# Dugdale's strip yield with a cohesive stress that hardens

The assumption I examine is that the yielded strip carries a constant stress $Y$, independent of how far it has opened. I replace it by a stress that rises linearly with the opening, derive the changes of zone length and tip opening to first order in the slope, and evaluate them for a model aluminum sheet.

## Premises and two elastic formulas

An infinite sheet contains a straight, traction-free crack on $|x|<a$. A remote tension normal to the crack is raised monotonically from zero to a value $s$, with $0<s<Y$. Yielding is confined to two strips $a<|x|<c$ on the crack line. I treat them as extensions of the cut whose faces are pulled together by a cohesive stress $\sigma$, and I fix $c$ by requiring the stress to be bounded there.

Outside the strips the sheet is isotropic and linearly elastic, with small displacements. I take plane stress, so the effective modulus $E'$ is Young's modulus. The opening $\delta(x)$ is the full separation of the two faces, $d=\delta(a)$ is the tip opening, and $\ell=c-a$ is the zone length. By symmetry I work with $x\ge 0$.

Subtracting the uniform remote stress, which opens nothing, leaves a cut loaded by a face pressure $p=s$ on the crack and $p=s-\sigma$ on the strips. For a cut of half length $b$ under a symmetric pressure, the weight function of the center crack gives the stress intensity factor

$$K_{\rm cut}(b)=2\sqrt{\frac{b}{\pi}}\;k(b),\qquad k(b)=\int_0^b\frac{p(t)\,dt}{\sqrt{b^2-t^2}}. \tag{1}$$

Bounded stress at the end of the strip means $k(c)=0$.

To obtain the opening, I let the cut grow from zero to $c$ under the fixed pressure $p$. Irwin's relation, applied to both tips, gives the elastic energy per unit thickness:

$$U=\frac{2}{E'}\int_0^c K_{\rm cut}^2\,db=\frac{8}{\pi E'}\int_0^c b\,k(b)^2\,db .$$

Pairs of opening forces $F$ per unit thickness at $\pm x$ add $F/\sqrt{b^2-x^2}$ to $k(b)$ for $b>x$. By reciprocity, the term of $U$ linear in $F$ is $2F\delta(x)$, so

$$\delta(x)=\frac{8}{\pi E'}\int_x^c\frac{b\,k(b)}{\sqrt{b^2-x^2}}\,db. \tag{2}$$

For uniform pressure, $k=\pi s/2$, and (2) returns the elliptical opening $4s\sqrt{c^2-x^2}/E'$. Neither (1) nor (2) uses a cohesive law.

## Where the constant stress enters

For $b\ge a$, the pressure defined above gives

$$k(b)=\frac{\pi s}{2}-\int_a^b\frac{\sigma(t)\,dt}{\sqrt{b^2-t^2}}. \tag{3}$$

If $\sigma$ depends on $\delta$, then (2) and (3) form an integral equation for the opening, with an unknown end point. The assumption enters at this step: setting $\sigma=Y$ takes the cohesive stress out of the integral and makes $k$ independent of the opening. With a subscript 0 for this solution,

$$k_0(b)=Y\left[\theta-\arccos\frac{a}{b}\right],\qquad k_0'(b)=-\frac{Ya}{b\sqrt{b^2-a^2}},\qquad \theta=\frac{\pi s}{2Y}. \tag{4}$$

The condition $k_0(c_0)=0$ gives $c_0=a\sec\theta$. I integrate (2) by parts, and both boundary terms vanish. For $a\le x\le c_0$ this leaves

$$\delta_0(x)=\frac{8Ya}{\pi E'}\int_x^{c_0}\frac{\sqrt{b^2-x^2}}{b\sqrt{b^2-a^2}}\,db. \tag{5}$$

At $x=a$ the integrand is $1/b$, and I have Dugdale's result:

$$c_0=a\sec\theta,\qquad d_0=\frac{8Ya}{\pi E'}\,L,\qquad L=\ln\sec\theta. \tag{6}$$

For small $\theta$, both $\sec\theta-1$ and $L$ approach $\theta^2/2$. With $K=s\sqrt{\pi a}$, the small-load forms are

$$\ell_0\simeq\frac{\pi K^2}{8Y^2},\qquad d_0\simeq\frac{K^2}{E'Y}. \tag{7}$$

The correction will need the whole opening profile in the strip. Integrating (5) gives

$$\delta_0(x)=\frac{8Y}{\pi E'}\left[a\,\operatorname{artanh}\frac{\sqrt{c_0^2-x^2}}{\sqrt{c_0^2-a^2}}-x\,\operatorname{artanh}\frac{a\sqrt{c_0^2-x^2}}{x\sqrt{c_0^2-a^2}}\right].$$

I set $x=c_0\cos\varphi$, so that $\varphi=0$ is the end of the strip and $\varphi=\theta$ is the crack tip. The two arguments become $\sin\varphi/\sin\theta$ and $\tan\varphi/\tan\theta$. Combining the logarithms, I find for the normalized profile $g=\delta_0/d_0$

$$g=\frac1L\left[\ln\frac{\cos\frac{\theta-\varphi}{2}}{\cos\frac{\theta+\varphi}{2}}-\frac12\left(\frac{\cos\varphi}{\cos\theta}-1\right)\ln\frac{\sin(\theta+\varphi)}{\sin(\theta-\varphi)}\right]. \tag{8}$$

By (5), $\delta_0$ decreases with $x$, so $g$ falls from 1 at the crack tip to 0 at the end of the strip.

## Dropping the assumption

I now take the cohesive law

$$\sigma=Y+h\,\delta,\qquad \eta=\frac{h\,d_0}{Y}=\frac{8ha}{\pi E'}\,L, \tag{9}$$

with a hardening slope $h>0$. To first order, the dimensionless parameter $\eta$ is the fractional rise of the cohesive stress between the end of the strip and the crack tip. I expand in $\eta$ at fixed $a$, $s$ and $Y$, keeping all the other premises.

Since $\delta-\delta_0$ is of first order, I may replace $h\delta$ by $h\delta_0$ in (3). Then $k=k_0+k_1$, with

$$k_1(b)=-h\int_a^b\frac{\delta_0(t)\,dt}{\sqrt{b^2-t^2}}. \tag{10}$$

### Zone length

With $c=c_0+\Delta c$, the condition $k(c)=0$ becomes

$$k_0'(c_0)\,\Delta c+k_1(c_0)=0 .$$

Equation (4) gives $k_0'(c_0)=-Y/(c_0\tan\theta)$. The substitution $t=c_0\cos\varphi$ in (10) gives $k_1(c_0)=-Y\eta\,\theta\,\bar g$, where

$$\bar g=\frac1\theta\int_0^\theta g\,d\varphi .$$

Hence $\Delta c=-\eta\,c_0\,\bar g\,\theta\tan\theta$. The crack length is fixed, so $\Delta\ell=\Delta c$. Dividing by $\ell_0=c_0(1-\cos\theta)$, I obtain

$$\boxed{\frac{\Delta\ell}{\ell_0}=-\eta P,\qquad P=\frac{\theta\tan\theta}{1-\cos\theta}\,\bar g.} \tag{11}$$

Because $g$ is positive inside the strip, $P$ is positive and hardening shortens the zone.

### Tip opening

Two things change in (2) at $x=a$: the upper limit and the function $k$. The upper limit moves by an amount of order $\eta$, over an interval in which $k$ is itself of order $\eta$ because $k_0(c_0)=0$. That contribution is of second order, so the first-order change comes from $k_1$. I insert (10) and exchange the order of integration:

$$\Delta d=-h\int_a^{c_0}G(t)\,\delta_0(t)\,dt,\qquad G(t)=\frac{8}{\pi E'}\int_t^{c_0}\frac{b\,db}{\sqrt{b^2-a^2}\,\sqrt{b^2-t^2}}. \tag{12}$$

The kernel can be expressed through the unperturbed opening. Differentiating (5) under the integral sign gives

$$\delta_0'(t)=-\frac{8Ya}{\pi E'}\int_t^{c_0}\frac{t\,db}{b\sqrt{b^2-a^2}\,\sqrt{b^2-t^2}} .$$

In the combination $\delta_0-t\delta_0'$, the numerators over this common denominator add to $(b^2-t^2)+t^2=b^2$. Therefore

$$Ya\,G(t)=\delta_0(t)-t\,\delta_0'(t). \tag{13}$$

I put (13) into (12) and integrate the second term by parts, using $\delta_0(a)=d_0$ and $\delta_0(c_0)=0$:

$$\int_a^{c_0}\left(\delta_0^2-t\,\delta_0\delta_0'\right)dt=\frac{a\,d_0^2}{2}+\frac32\int_a^{c_0}\delta_0^2\,dt .$$

In terms of the angle $\varphi$, the result is

$$\boxed{\frac{\Delta d}{d_0}=-\eta Q,\qquad Q=\frac12+\frac{3}{2\cos\theta}\int_0^\theta g^2\sin\varphi\,d\varphi.} \tag{14}$$

Hardening thus reduces the tip opening. Since $0<g<1$ inside the strip, the coefficient lies between $1/2$ and $1/2+3\ell_0/(2a)$.

## The small-zone limit and a check

For $\theta\to0$ I write $\varphi=\theta u$. Expanding (8) gives

$$g\to u-(1-u^2)\operatorname{artanh}u,\qquad \bar g\to\frac23\,(1-\ln2).$$

The prefactor of $\bar g$ in (11) tends to 2, and the bounds on $Q$ close on $1/2$. To first order in $\eta$, the small-load forms (7) become

$$\ell\simeq\frac{\pi K^2}{8Y^2}\left[1-\frac43(1-\ln2)\,\eta\right],\qquad d\simeq\frac{K^2}{E'Y}\left[1-\frac{\eta}{2}\right]. \tag{15}$$

The limiting value of $P$ is 0.409.

The path independence of the $J$ integral gives a separate route to the second formula. When the zone is small against $a$, a contour in the surrounding crack-tip field gives $J=K^2/E'$. Shrinking the contour onto the faces of the strip gives $J=\int_0^d\sigma\,d\delta$. For the law (9), this means

$$\frac{K^2}{E'}=Yd+\frac{h\,d^2}{2}.$$

Its positive root, with $d_0=K^2/(E'Y)$, is

$$\frac{d}{d_0}=\frac{2}{1+\sqrt{1+2\eta}}=1-\frac{\eta}{2}+\frac{\eta^2}{2}-\dots \tag{16}$$

The linear term agrees with (15). In this limit the second-order term has the opposite sign and is $\eta$ times as large as the first-order term.

## Absorbing the correction into a constant stress

To see whether a different constant stress reproduces the correction, I replace $Y$ by $Y(1+\epsilon)$ in (6), at fixed $s$ and $a$. To first order in $\epsilon$,

$$\frac{\Delta c}{c_0}=-\epsilon\,\theta\tan\theta,\qquad \frac{\Delta d}{d_0}=-\epsilon\left(\frac{\theta\tan\theta}{L}-1\right).$$

Matching the zone length (11) requires $\epsilon=\epsilon_\ell$, and matching the opening (14) requires $\epsilon=\epsilon_d$, where

$$\epsilon_\ell=\eta\,\bar g,\qquad \epsilon_d=\frac{\eta\,Q}{\theta\tan\theta/L-1}. \tag{17}$$

For small zones these tend to $\tfrac23(1-\ln2)\,\eta$ and $\eta/2$, which differ. The zone length samples the cohesive stress with the weight $1/\sqrt{c^2-t^2}$ of (3), which is largest at the end of the strip, where the opening vanishes. The tip opening in that limit samples it uniformly in $\delta$, through the $J$ integral.

## Size of the correction in an aluminum sheet

For the elastic constants I use the compiled room-temperature values for aluminum listed by Blaschke: $C_{11}$ = 106.75 GPa, $C_{12}$ = 60.41 GPa and $C_{44}$ = 28.34 GPa. I model the sheet as an isotropic polycrystal with the Voigt averages

$$B=\frac{C_{11}+2C_{12}}{3},\qquad \mu=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad E'=\frac{9B\mu}{3B+\mu},$$

which give $E'$ = 70.7 GPa. The crack has half length $a$ = 2 mm, and the remote stress is $s$ = 100 MPa.

The plastic parameters are assumed, so the results below belong to this model. I assume an initial cohesive stress $Y$ = 200 MPa. To set the slope, I assign the strip a plastic strain $\delta/w$ and a flow stress $Y+H\delta/w$, with an assumed gauge height $w$ = 0.25 mm and an assumed hardening modulus $H$ = 1 GPa. Then $h=H/w$ = 4 GPa/mm.

With constant cohesive stress, (6) gives $\ell_0$ = 0.828 mm and $d_0$ = 5.00 µm, so that $\eta$ = 0.10. Quadrature of the profile (8) gives $\bar g$ = 0.202, $P$ = 0.542 and $Q$ = 0.610. To first order, the zone shortens by 5.4% to 0.784 mm, and the tip opening falls by 6.1% to 4.69 µm.

The table gives the first-order terms for the same crack and strip at several loads.

| $s/Y$ | $\eta$ | $P$ | $Q$ | Reduction of $\ell$ (%) | Reduction of $d$ (%) |
|---|---|---|---|---|---|
| 0.1 | 0.0036 | 0.413 | 0.504 | 0.15 | 0.18 |
| 0.3 | 0.033 | 0.449 | 0.534 | 1.5 | 1.8 |
| 0.5 | 0.10 | 0.542 | 0.610 | 5.4 | 6.1 |
| 0.7 | 0.23 | 0.775 | 0.796 | 18 | 18 |

Both reductions grow from row to row. At fixed $s/Y$ the coefficients $P$ and $Q$ are fixed, so by (9) the last two columns scale in proportion to $ha/E'$.

The plot below shows $P$ and $Q$ from (11) and (14), the fractional reductions of zone length and tip opening per unit $\eta$, which depend only on $s/Y$. They start from the small-zone limits 0.409 and $1/2$ and rise ever more steeply with the load. Hardening reduces the opening by the larger fraction over most of the range, including the worked example at $s/Y$ = 0.5, but the curves cross a little beyond the last row of the table.

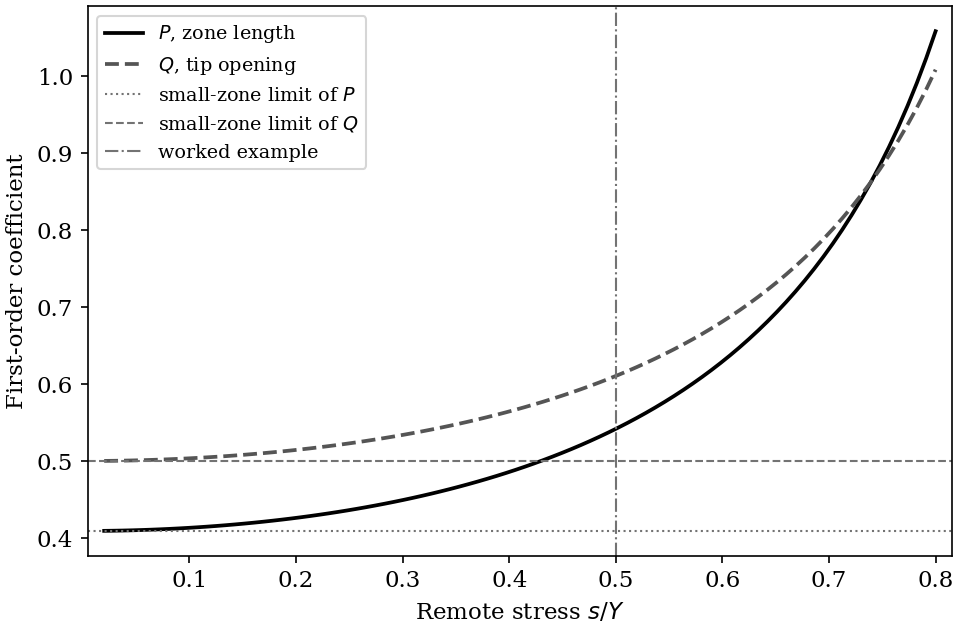

At $s$ = 100 MPa, the small-load forms (7) fall short of (6) by 26% in zone length and 11% in tip opening. Each of these differences is larger than the corresponding hardening correction.

From (6), $\partial\ln d_0/\partial\ln s=\theta\tan\theta/L$. To reach the opening $d_0$, the hardening strip therefore needs a remote stress higher by the fraction $\eta QL/(\theta\tan\theta)$, which here is 2.7%.

By (17), a constant cohesive stress of 204.0 MPa reproduces the corrected zone length, while 209.6 MPa is needed for the corrected opening. The second shift from $Y$ is more than twice the first, so no single constant cohesive stress reproduces both quantities to first order in this sheet.